\section*{Water vapour in a long trench: how the wall flux responds to six changes}

Water vapour at low pressure enters a MEMS trench of width $w=2\,\mu\mathrm{m}$ during one pulse of an atomic layer deposition cycle. I ask how the flux on the wall responds when I change one thing at a time: the temperature, the width, the pressure, the angular spread of the source, the depth of the trench, or the sticking probability. For each change I first predict sign and size from a short argument and then calculate them.

\subsection*{Premises}

The trench has two plane, parallel walls. It is infinitely long and, until I add a floor, infinitely deep. The depth $z$ is measured downward from the mouth. The flow is steady, and molecules fly in straight lines without colliding with one another. Above the mouth is a Maxwellian gas at rest, of molecular mass $m$, pressure $p$ and temperature $T$, which the trench does not deplete. By kinetic theory the flux into the mouth, in molecules per unit area and time, is
\begin{equation}\label{eq:J0}
J_0=\frac{p}{\sqrt{2\pi m k_B T}} .
\end{equation}
I call intensity the number of molecules per unit time, solid angle and area normal to the ray. It is constant along a free flight. A surface that emits a flux $E$ by the cosine law has the intensity $E/\pi$ in every outward direction, and the mouth is such a surface with $E=J_0$.

The wall is a model surface. A molecule that hits it sticks with a probability $\beta$, the same at all depths and times, and otherwise leaves the same point by the cosine law. For the baseline I assume $\beta=1$. The direct flux is that of the molecules which have not yet touched a wall, so it is independent of $\beta$.

\subsection*{The direct flux and the kernel}

I stand at a point of one wall and label each line of sight by two angles. The angle $\psi$ is its tilt out of the cross-sectional plane. The angle $\varphi$ lies in that plane and is counted upward from the wall normal. Both run from $-\pi/2$ to $\pi/2$. The element of solid angle is $\cos\psi\,d\psi\,d\varphi$, and the cosine to the wall normal is $\cos\psi\cos\varphi$. In an infinitely long trench the surface that I see depends on $\varphi$ and not on $\psi$. A wedge $d\varphi$ that ends on a cosine-law emitter therefore delivers
\begin{equation}\label{eq:wedge}
dJ=\frac{E}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi\;\cos\varphi\,d\varphi=\frac{E}{2}\,d(\sin\varphi).
\end{equation}
From depth $z$ the mouth extends from the opposite rim, at $\tan\varphi=z/w$, to $\varphi=\pi/2$. The direct flux is thus $J_0F(z)$, with
\begin{equation}\label{eq:F}
F(z)=\frac{1-s}{2},\qquad s=\frac{z}{\sqrt{z^2+w^2}} .
\end{equation}
At the rim $F=1/2$. With $R=\sqrt{z^2+w^2}$ I can also write $F=w^2/[2R(R+z)]$, which shows that $F$ approaches $w^2/(4z^2)$ for $z\gg w$.

A strip of the opposite wall at depth $\zeta$, with depth difference $x=z-\zeta$, is seen at $\sin\varphi=x/\sqrt{x^2+w^2}$. By Eq.~\eqref{eq:wedge} a strip of height $d\zeta$ that emits the flux $E$ delivers $E\,K(x)\,d\zeta$, where
\begin{equation}\label{eq:K}
K(x)=\frac12\,\frac{d}{dx}\frac{x}{\sqrt{x^2+w^2}}=\frac{w^2}{2(w^2+x^2)^{3/2}} .
\end{equation}
Since $\sin\varphi$ runs from $-1$ to $1$,
\begin{equation}\label{eq:norm}
\int_{-\infty}^{\infty}K(x)\,dx=1,\qquad \int_z^{\infty}K(x)\,dx=F(z).
\end{equation}
Of the molecules that leave a strip, the fraction $K(x)\,dx$ lands in an interval $dx$ of the other wall, so $K$ is also the probability density of the depth step in one crossing. The second relation says that the mouth acts on the wall like a continuation of the opposite wall to negative depths, emitting $J_0$.

Integrating Eq.~\eqref{eq:F} over both walls below a depth $z$ gives
\begin{equation}\label{eq:below}
2\int_z^{\infty}F(\zeta)\,d\zeta=\sqrt{z^2+w^2}-z .
\end{equation}
At $z=0$ this is $w$, so the walls receive by direct flight the whole inflow $J_0w$ per unit length of trench.

\subsection*{The baseline}

I take $m=18$ amu, $p=10$ Pa and $T=400$ K, which give $J_0=311\,\mathrm{nm^{-2}\,ms^{-1}}$. With an assumed hard-sphere diameter $d=0.4$ nm, the mean free path $k_BT/(\sqrt2\,\pi d^2p)$ of the model gas is $777\,\mu\mathrm{m}$, or $388$ trench widths.

I follow a shallow point at $z_1=1\,\mu\mathrm{m}$ and a deep point at $z_2=20\,\mu\mathrm{m}$. Their direct fluxes are $27.6\,\%$ and $0.248\,\%$ of $J_0$. To turn a flux into a time I give the model wall an assumed site density $N_s=5\,\mathrm{nm^{-2}}$. Direct flight brings one molecule per site in the time $t=N_s/(J_0F)$, which is $0.0583$ ms at $z_1$ and $6.49$ ms at $z_2$. Each change below starts from this baseline.

\subsection*{Change 1: I heat the gas at fixed pressure}

\emph{Reasoning.} I raise the temperature to $500$ K. The molecules move faster, in proportion to $T^{1/2}$, but their number density falls as $1/T$, so the flux must fall. A straight path does not depend on the speed with which it is travelled, so the relative loss should be the same at every depth. To first order it is half the relative rise in temperature, $12.5\,\%$.

\emph{Calculation.} Neither $F$ nor $K$ contains $T$ or $m$. By Eq.~\eqref{eq:J0} the flux at every depth is multiplied by
\begin{equation}
\frac{J_0(T')}{J_0(T)}=\sqrt{\frac{T}{T'}}=0.894,
\end{equation}
where $T'$ is the new temperature. This is a loss of $10.6\,\%$, and the time at $z_2$ grows to $7.26$ ms. The sign depends on what I hold fixed. At fixed number density the pressure rises as $T$, and the same heating raises the flux by $11.8\,\%$.

\subsection*{Change 2: I double the width}

\emph{Reasoning for the direct flux.} From a deep point the mouth fills a wedge of opening close to $w/z$. I see that wedge at grazing incidence, with a mean $\cos\varphi$ close to $w/(2z)$. Doubling $w$ doubles both factors, so I expect a gain near 4. At the rim the mouth fills half of my view whatever the width, so there I expect no gain.

\emph{Calculation.} From Eq.~\eqref{eq:F}, $\partial s/\partial\ln w=-s(1-s^2)$, and the logarithmic sensitivity is
\begin{equation}\label{eq:sigma}
\sigma=\frac{\partial\ln F}{\partial\ln w}=s(1+s).
\end{equation}
It rises from 0 at the rim towards 2 at great depth. As the trench widens, $s$ and $\sigma$ at a fixed depth fall, so the gain on doubling lies between the values of $2^{\sigma}$ at the new and at the old width. At $z_1$ these bounds are $1.23$ and $1.57$, and Eq.~\eqref{eq:F} gives $1.37$. At $z_2$ they are $3.84$ and $3.96$, and the gain is $3.91$, close to the predicted 4.

Because $F$ is a function of $z/w$, dividing the depth by a factor $k$ has the same effect as multiplying the width by $k$. With $\sigma<2$ this gives an inequality that I need for the sixth change:
\begin{equation}\label{eq:scale}
F(z/k)\le k^2F(z)\qquad(k\ge1).
\end{equation}

\emph{Reasoning for the kernel.} A flight in a given direction makes a depth step of size $w\,|\tan\varphi|$, so doubling the width doubles every step. The kernel becomes twice as broad and, to keep unit area, half as high. Exchange between strips that face each other should weaken and exchange between distant strips should strengthen. The sign should change at a depth difference of the order of $w$.

\emph{Calculation.} With $w$ the original width, Eq.~\eqref{eq:K} gives
\begin{equation}
\frac{K(x;2w)}{K(x;w)}=4\left(\frac{w^2+x^2}{4w^2+x^2}\right)^{3/2}.
\end{equation}
The ratio rises monotonically with $|x|$, from $1/2$ at $x=0$ towards 4. It passes through 1 at
\begin{equation}
|x|=w\sqrt{\frac{4-4^{2/3}}{4^{2/3}-1}}=1.97\,\mu\mathrm{m},
\end{equation}
and for strips $20\,\mu\mathrm{m}$ apart in depth it is $3.83$. The mean step length is $\int|x|K\,dx=w$, so it doubles with the width, as predicted.

\subsection*{Change 3: I double the pressure}

\emph{Reasoning.} With flights still free of collisions, the flux doubles at every depth. I ask how much deeper a given dose now reaches. I define the reach $z_r$ as the depth at which the direct flux, acting for a time $t_p=2$ ms, delivers $N_s$ molecules per unit area. Deep in the trench the flux varies as $p\,w^2/z^2$. To keep it constant, $z_r$ must grow as $\sqrt p$, so I expect a factor near $\sqrt2$.

\emph{Calculation.} The condition is $F(z_r)=f$ with $f=N_s/(J_0t_p)$. For $f<1/2$ it has the solution $s=1-2f$, and $z=ws/\sqrt{1-s^2}$ turns this into
\begin{equation}\label{eq:reach}
z_r=w\,\frac{1-2f}{2\sqrt{f(1-f)}} .
\end{equation}
At the baseline $f=0.805\,\%$ and $z_r=11.0\,\mu\mathrm{m}$. Doubling the pressure halves $f$ and moves the reach to $15.7\,\mu\mathrm{m}$. The factor is $1.423$, slightly above $\sqrt2$. Pressure and time enter $f$ through their product, so doubling $t_p$ has the same effect. Doubling the width does more: it leaves $f$ unchanged and by Eq.~\eqref{eq:reach} doubles the reach.

\subsection*{Change 4: I narrow the source}

\emph{Reasoning.} I replace the Maxwellian gas by a model source with the same total flux $J_0$, whose flux per unit solid angle varies as $\cos^3\theta$ instead of $\cos\theta$. Here $\theta$ is the angle to the downward direction. Normalising to $J_0$ gives the intensity $(2J_0/\pi)\cos^2\theta$, twice the old value on the axis. Steeper flights land deeper, so the deep wall should gain. The inflow is unchanged, so the upper wall must pay for that gain. The deep gain should stay below 2, because the narrow wedge seen from a deep point contains rays tilted along the trench, and these carry less than the axial intensity.

\emph{Calculation.} In my angles $\cos\theta=\cos\psi\sin\varphi$. The integral that led to Eq.~\eqref{eq:F} becomes
\begin{equation}
F_3(z)=\frac{2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^4\psi\,d\psi\int_{\arctan(z/w)}^{\pi/2}\sin^2\varphi\cos\varphi\,d\varphi=\frac{1-s^3}{4},
\end{equation}
since the first integral is $3\pi/8$ and the second is $(1-s^3)/3$. The direct flux is multiplied by
\begin{equation}
\frac{F_3}{F}=\frac{1+s+s^2}{2}.
\end{equation}
This factor is $1/2$ at the rim and tends to $3/2$ at great depth. It is $0.824$ at $z_1$ and $1.49$ at $z_2$, a loss and a gain as predicted. The response changes sign where $s^2+s=1$. There $1-s^2=s$, so that $z=w\sqrt s$, or
\begin{equation}
z=w\sqrt{\frac{\sqrt5-1}{2}}=1.57\,\mu\mathrm{m}.
\end{equation}
The kernel is unaffected, because it is set by the emission law of the walls.

At which depths does each of the first four changes matter most? I plot the factor by which each alone multiplies the direct flux, starting from the baseline with $w=2\,\mu\mathrm{m}$: doubling the pressure gives 2 and heating from $400$ K to $500$ K gives $0.894$ at every depth. The two geometric changes depend on depth, with the factor for the doubled width rising from 1 at the rim towards 4, and that for the narrower source rising from $1/2$ towards $3/2$ and turning from a loss into a gain at $z=1.57\,\mu\mathrm{m}$.

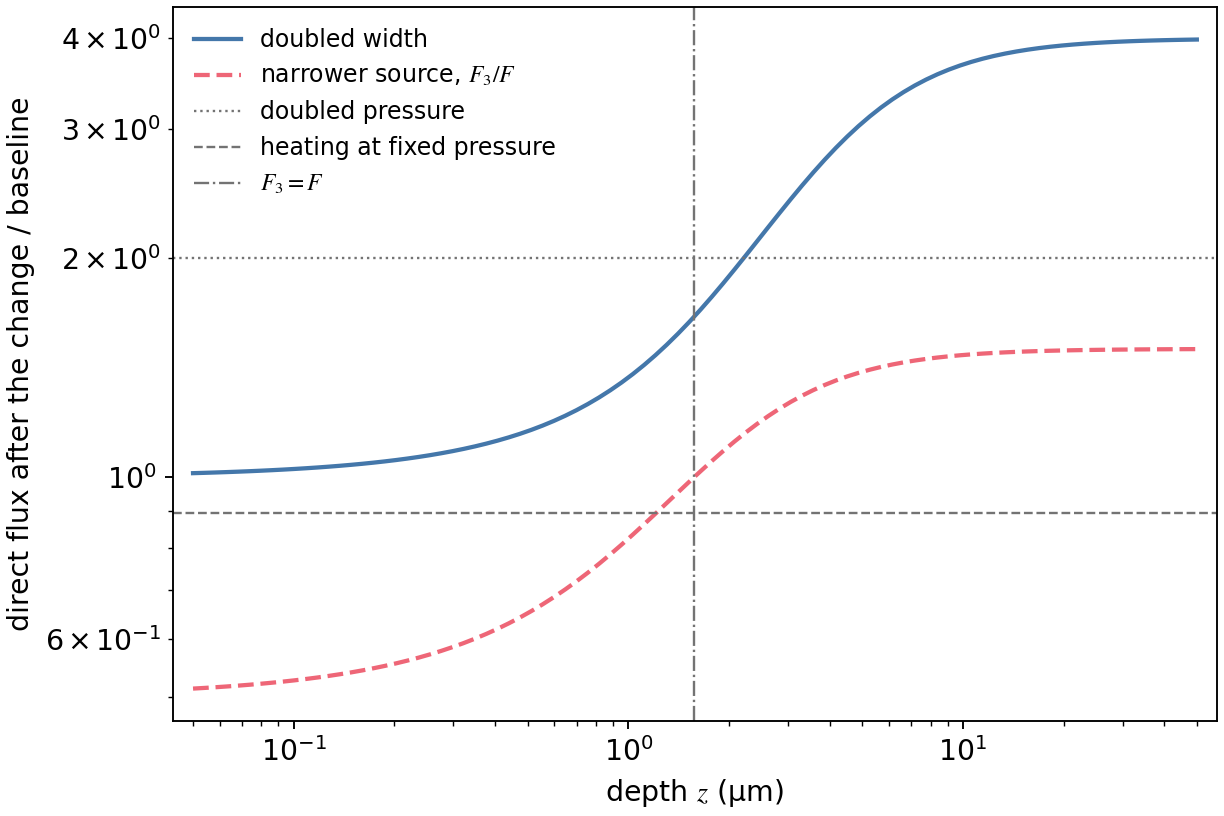

\subsection*{Change 5: I add a floor and then lower it}

\emph{Reasoning.} I close the trench with a flat floor at depth $H=20\,\mu\mathrm{m}$. A ray from the mouth to a wall point never passes below that point, so the direct flux on the remaining wall stays as it was. Now I double $H$. The floor sees the mouth in a wedge of opening close to $w/H$, but faces it squarely, without the grazing factor of the wall. The direct flux on the floor should therefore fall to about one half, and that on the wall at the foot of the trench to about one quarter.

\emph{Calculation.} The floor intercepts the molecules that would have made their first hit below $H$ in the infinitely deep trench. By Eq.~\eqref{eq:below} its direct flux, averaged over the width, is $J_0B$ with
\begin{equation}
B=\frac{\sqrt{H^2+w^2}-H}{w},\qquad \frac{B}{F(H)}=\frac{2\sqrt{H^2+w^2}}{w}.
\end{equation}
Doubling the depth lowers $B$ from $4.99\,\%$ to $2.50\,\%$, a factor of $0.501$. It multiplies $F(H)$ by $0.251$. The floor receives $20.1$ times the direct flux of the adjacent wall before the change and $40.0$ times after it.

\subsection*{Change 6: I lower the sticking probability}

I return to the infinitely deep trench and lower $\beta$ from 1 to an assumed $0.25$. I write $\rho=1-\beta$, and $J_0\,j(z)$ for the total arrival flux, which by mirror symmetry is the same on both walls. Each wall re-emits $\rho J_0j$, so Eqs.~\eqref{eq:F} and \eqref{eq:K} give
\begin{equation}\label{eq:balance}
j(z)=F(z)+\rho\int_0^{\infty}K(z-\zeta)\,j(\zeta)\,d\zeta .
\end{equation}

\emph{Reasoning.} Re-emission adds arrivals, so the gain $j/F$ must exceed 1 everywhere. Far down, the flux changes little over a step of length $w$. If I take $j$ out of the integral and use the unit area of $K$, I get $j=F+\rho j$, a gain of $1/\beta=4$. For the rim I look at the other extreme, $\beta=0$, where Eq.~\eqref{eq:norm} shows that $j=1$ solves the balance. That is twice the direct flux at the rim, so there I expect a gain between 1 and 2.

\emph{Calculation at great depth.} For $\rho<1$ the integral term is a contraction on bounded functions, and iteration gives the unique bounded solution
\begin{equation}
j=\sum_{n=0}^{\infty}\rho^nj_n,\qquad j_0=F,\qquad j_{n+1}(z)=\int_0^{\infty}K(z-\zeta)\,j_n(\zeta)\,d\zeta .
\end{equation}
Every $j_n$ is positive, so lowering $\beta$ raises the flux at every depth. By Eq.~\eqref{eq:norm}, $j_n(z)$ is the probability that a walk from $z$, with independent steps drawn from $K$, first reaches a negative depth at step $n+1$. These events exclude one another, so $j\le1$. In such a walk at least one of the $n+1$ steps must rise by $z/(n+1)$ or more. Together with Eq.~\eqref{eq:scale} this gives
\begin{equation}\label{eq:bound}
j_n(z)\le(n+1)\,F\!\left(\frac{z}{n+1}\right)\le(n+1)^3F(z).
\end{equation}

I now show by induction that $j_n/F\to1$ as $z\to\infty$, which is true for $n=0$. I split the integral for $j_{n+1}$ at $\zeta=z/2$. The part with $\zeta<z/2$ is at most $K(z/2)\int_0^\infty j_n\,d\zeta$, which falls as $z^{-3}$ and vanishes relative to $F$. In the other part, $j_n(\zeta)/F(z)$ is bounded by $4(n+1)^3$ and tends to 1 at each fixed step $z-\zeta$. Dominated convergence and the unit area of $K$ then give the limit 1. Since $\sum\rho^n(n+1)^3$ converges, Eq.~\eqref{eq:bound} lets me take the limit term by term in the series:
\begin{equation}\label{eq:deep}
\lim_{z\to\infty}\frac{j(z)}{F(z)}=\sum_{n=0}^{\infty}\rho^n=\frac1\beta .
\end{equation}

\emph{Calculation at the rim.} I put $a=j(0)$ and $A=\int_0^\infty Kj\,dz$, so that Eq.~\eqref{eq:balance} at $z=0$ reads $a=1/2+\rho A$. Differentiating the balance, using $F'=-K$ and integrating by parts, I find
\begin{equation}
j'(z)=-(1-\rho a)\,K(z)+\rho\int_0^{\infty}K(z-\zeta)\,j'(\zeta)\,d\zeta .
\end{equation}
I multiply by $j(z)$ and integrate over all depths. Because $K$ is even, Eq.~\eqref{eq:balance} turns the double integral into $\int_0^\infty j'(j-F)\,dz$. The terms in $jj'$ cancel and leave $\int_0^\infty j'F\,dz=-(1-\rho a)A$. Integration by parts gives $A-a/2$ for the same integral, so $(2-\rho a)A=a/2$. Eliminating $A$ yields $\rho a^2-2a+1=0$, and the root with $a\le1$ is
\begin{equation}\label{eq:rim}
j(0)=\frac{1}{1+\sqrt\beta}.
\end{equation}
The flux at the rim rises from $J_0/2$ to $0.667\,J_0$. The gain is $1.33$, within the predicted range.

\emph{Calculation at the deep point.} For $z_2$ I solve Eq.~\eqref{eq:balance} numerically. I keep the re-emission from the top $40\,\mu\mathrm{m}$ of wall and divide that length into $60$ equal cells, with $j$ constant in each. A cell between the depths $\zeta_a$ and $\zeta_b>\zeta_a$ has the weight $F(z-\zeta_b)-F(z-\zeta_a)$, where Eq.~\eqref{eq:F} is used for either sign of its argument. I impose the balance at the cell centres, solve the linear system, and insert the solution on the right of Eq.~\eqref{eq:balance} to obtain $j$ at any depth.

At the rim this gives $j=0.665$, against $0.667$ from Eq.~\eqref{eq:rim}. At $z_2$ it gives a gain of $5.98$, and a grid of $40$ cells gives $5.99$. The local argument has the right sign at this depth but predicts too small a gain. The excess is present after a single re-emission, since quadrature gives $j_1/F=1.17$ at $z_2$, where the local argument takes 1. The response to lower sticking is therefore not monotonic in depth: the gain starts from $1.33$ at the rim, exceeds $1/\beta$ at $z_2$, and by Eq.~\eqref{eq:deep} returns to $1/\beta=4$ at great depth.